Field-free switching with a tilted easy axis: the symmetry rule

A charge current along x injects spins along y into a magnetic layer whose easy axis is tilted away from the film normal z. The direction of the tilt decides whether the sign of the current can set the stored bit. If the tilt is toward x, it cannot. If the easy axis has a component along y, it can, and a sufficient current is derived below.

1. Premises and conventions

The layer is a macrospin with unit magnetization vector m and saturation magnetization M. Its energy density is uniaxial,

E = −K (m·n)², K > 0,

where the unit vector n gives the easy axis, n_z > 0, and K includes the shape anisotropy. No external field is applied. The two stored states are m = +n and m = −n. The anisotropy field is

−(1/M) ∂E/∂m = B_K (m·n) n, where K = ½ M B_K.

The unit vector p = +y is the direction of the injected magnetic moments for positive current density J. The current exerts a damping-like torque of strength b and a field-like torque of strength f, both in tesla and both proportional to J. With γ > 0 and Gilbert damping α > 0,

dm/dt = −γ m×B − γ b m×(m×p) + α m×dm/dt,
B = B_K (m·n) n + f p.

Since −m×(m×p) = p − (m·p) m, a positive b pulls m toward +p. The current is a pulse J(t) of finite length, bounded and piecewise continuous, so that the starting direction fixes the whole trajectory.

2. The equation solved for dm/dt

Call the first two terms on the right T. Taking m× of the equation and using m·dm/dt = 0 gives

m×dm/dt = m×T − α dm/dt.

Inserting this into the equation gives (1+α²) dm/dt = T + α m×T. With m×(m×(m×p)) = −m×p, the result is

((1+α²)/γ) dm/dt = −m×(B − αb p) − m×(m×(αB + b p)).   (1)

3. What a rotation does

For a proper rotation Q, Q(a×c) = (Qa)×(Qc) and (Qa)·(Qc) = a·c. Applying Q to equation (1) therefore shows the following: if m(t) is a solution for the vectors n and p, then Qm(t) is a solution for Qn and Qp. The replacement n → −n changes nothing, because n enters twice in the anisotropy field.

The half-turn about p is

C a = 2(p·a) p − a.

It keeps p, and it sends the easy axis to

C n = 2(n·p) p − n.   (2)

4. Tilt toward the current: no selection

Let n = (sin θ, 0, cos θ). Then n·p = 0, and equation (2) gives Cn = −n. The half-turn C leaves the axis, p and J(t) unchanged, and it exchanges the stored states.

First consequence. If m(t) starts at +n, then Cm(t) starts at −n and obeys the same equation under the same pulse. Suppose that the first trajectory settles in a stored state after the pulse. The second then settles in the opposite state. One pulse either preserves both bits or inverts both bits. It cannot bring both starting states to the same final state.

Second consequence. Consider the half-turn about the easy axis,

S a = 2(n·a) n − a.

It keeps +n and −n, and it sends p to −p because n·p = 0. Both current terms in equation (1) are linear in p, with coefficients b and f, so reversing p is the same as reversing J(t). A trajectory from +n under J(t) is thus turned into a trajectory from +n under −J(t). If one settles in a stored state, the other settles in the same state. The final state does not depend on the polarity.

5. The same result as a write error rate

Add to B a random thermal field whose statistics are unchanged by rotations. Let the starting directions in each well follow the Boltzmann distribution restricted to that well, and read the final bit from the sign of m·n, with zero probability for m·n = 0.

For the tilt toward x, C exchanges the two starting distributions and S preserves each of them. The probability r that a pulse inverts the bit is therefore the same from both states and for both polarities.

Now order the pulse to write "+" into a cell whose old bit is "+" or "−" with equal probability. An old "+" ends wrong with probability r, and an old "−" ends wrong with probability 1 − r. The mean error rate is

½ r + ½ (1 − r) = ½.

No amplitude, duration or shape of the pulse changes this value under the stated premises.

6. A component along y removes the exchange symmetry

Write s = n·p. Suppose that some rotation Q keeps p and exchanges the states, so that Qp = p and Qn = −n. Rotations preserve scalar products, hence

s = (Qn)·(Qp) = −s,

which requires s = 0. For s ≠ 0 no such rotation exists. For a tilt purely toward y, n = (0, sin θ, cos θ) and s = sin θ.

The absence of a symmetry does not by itself prove that selection occurs. The next two sections prove it for a sufficiently strong rectangular pulse.

7. During the pulse: both states are driven to the same side

Take 0 < s < 1/√2 and a constant current with b′ = b + αf > 0. Define

u = m·p, w = m·n, ρ = √(1−u²).

The scalar product of equation (1) with p is

((1+α²)/γ) du/dt = b′ρ² + B_K w n·q,
q = m×p + α(p − u m).   (3)

The two parts of q are perpendicular to each other and to m. The vectors m×p and p − u m both have length ρ, so |q| = ρ√(1+α²). Because q is perpendicular to m, n·q involves the part of n perpendicular to m, whose length is √(1−w²). Hence

|w n·q| ≤ |w| √(1−w²) ρ √(1+α²).

From ¼ − w²(1−w²) = (w² − ½)² ≥ 0 it follows that |w|√(1−w²) ≤ ½. Equation (3) then gives

((1+α²)/γ) du/dt ≥ b′ρ(ρ − ε), with ε = √(1+α²) B_K/(2b′).   (4)

Assume ε < s and choose a number η with ε < η < s. The states +n and −n start at u = +s and u = −s, where ρ = √(1−s²) > s > η. Between these starting values and u = √(1−η²), ρ is at least η, so du/dt has a positive lower bound. Both trajectories therefore reach u = √(1−η²) in finite time. On that boundary du/dt > 0, so neither can leave the cap u ≥ √(1−η²) while the current flows.

In this cap the angle between m and p is at most arcsin η. The angle between p and n is π/2 − arcsin s. The angle between m and n is at most their sum, which is less than π/2, so

w ≥ w₀ = sin(arcsin s − arcsin η) > 0.   (5)

Both starting states now lie on the +n side of the plane m·n = 0.

A sufficient pulse length follows from inequality (4). Let ψ be the angle between m and p, so that u = cos ψ and ρ = sin ψ. The longer path starts at −n, where ψ = ψ₂ = π/2 + arcsin s, and reaches the cap at ψ₁ = arcsin η. The time needed is at most

t_in = ((1+α²)/(γb′)) ∫ dψ/(sin ψ − ε), from ψ₁ to ψ₂.

With ψ_ε = arcsin ε, the integral equals L(ψ₂) − L(ψ₁), where

L(ψ) = (1/cos ψ_ε) ln[ sin((ψ−ψ_ε)/2) / cos((ψ+ψ_ε)/2) ].   (6)

8. After the pulse: the bit is fixed

With b = f = 0, the scalar product of equation (1) with n is

((1+α²)/γ) dw/dt = αB_K w(1−w²).   (7)

A positive w grows toward 1, so both trajectories settle at +n. Separating variables gives the time from w₀ to a chosen value w_f:

t_rel = ((1+α²)/(αγB_K)) ln[ w_f √(1−w₀²) / (w₀ √(1−w_f²)) ].   (8)

A trajectory that enters the relaxation with w larger than w₀ needs less time.

For the opposite polarity, b and f change sign. Equation (1) is the same if p is replaced by −p and the original positive b and f are kept. The proof then applies with −n in place of n, and both starting states settle at −n. If s is negative, the two roles are interchanged. For 0 < |s| < 1/√2, a sufficiently long rectangular pulse with

|b′| > √(1+α²) B_K/(2|s|)   (9)

therefore writes the state +n if b′s > 0 and the state −n if b′s < 0, whatever the old bit was. Condition (9) is sufficient; the proof does not show that it is necessary.

9. Which thickness gradient gives which tilt

Let the layers be isotropic in the plane except for a thickness gradient along y, across the channel. The reflection x → −x leaves this structure unchanged. Magnetization is an axial vector, so the reflection turns (m_x, m_y, m_z) into (m_x, −m_y, −m_z).

In an energy quadratic in m, the products m_x m_y and m_x m_z change sign and must be absent. The product m_y m_z may remain. Thus x is a principal axis, and a nondegenerate easy axis tilted from z by less than a right angle lies in the yz plane. The gradient across the channel permits the tilt with s ≠ 0. Exchanging x and y in the argument shows that a gradient along the channel permits a tilt toward x, for which s = 0. Symmetry does not give the size of either tilt.

10. Numerical illustration: CoFeB/MgO on W with a gradient across the channel

Consider a model cell of this kind, with current along x in the W channel and a CoFeB free layer under MgO. Its parameters are assumed:

• tilt toward +y: θ = 10°
• anisotropy field: B_K = 50 mT
• damping: α = 0.02
• saturation magnetization: M = 10⁶ A/m
• mean free-layer thickness: t = 1 nm
• damping-like torque efficiency: ξ = 0.3, counted positive when J > 0 pulls m toward +y
• torque ratio: f/b = β = 0.5
• g-factor: g = 2, with γ = gμ_B/ħ

The variation of thickness over the cell enters through the assumed tilt alone.

The absorbed angular momentum per area and time is (ħ/2)ξJ/e. Dividing by t and multiplying by γ gives the rate of change of magnetization, γbM. Hence

b = ħξJ/(2eMt), b′ = b(1+αβ).

Condition (9) becomes

J > J_s = √(1+α²) B_K e M t / [ħ ξ s (1+αβ)].

Here s = sin θ = 0.174, and J_s = 1.44 × 10¹² A/m².

Apply a rectangular pulse of J = 2 × 10¹² A/m² for 1 ns. It gives b = 197 mT and ε = 0.125, which is below s. With η halfway between ε and s, η = 0.150, equation (6) gives t_in = 132 ps. The pulse is longer than this, so both old bits are on the +n side when it ends.

The sufficient current density J_s is compared here with the applied J = 2 × 10¹² A/m² as the tilt θ toward +y varies, with B_K = 50 mT and the other cell parameters held fixed. J_s falls as the tilt grows and passes below the applied value at θ = 7.2°. At smaller tilts this pulse does not meet condition (9), which leaves open whether it can still write the bit.

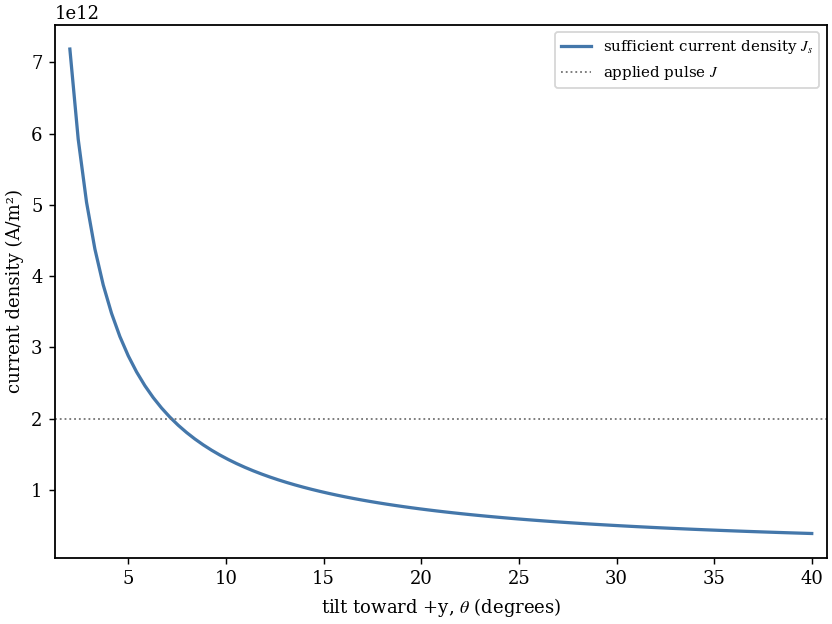

The bound (5) is w₀ = 0.0245. By equation (8), m·n reaches 0.99 within 32.2 ns after the pulse. The positive pulse writes +n, and the negative pulse of equal size and length writes −n.

Turn the same tilt of 10° from y toward x and keep all other parameters. Then s = 0, and section 4 applies: the two polarities give the same outcome from a given old bit, and neither polarity can write one chosen state from both old bits. In this model cell, the component of the easy axis along the injected spins is what makes the current polarity a write command.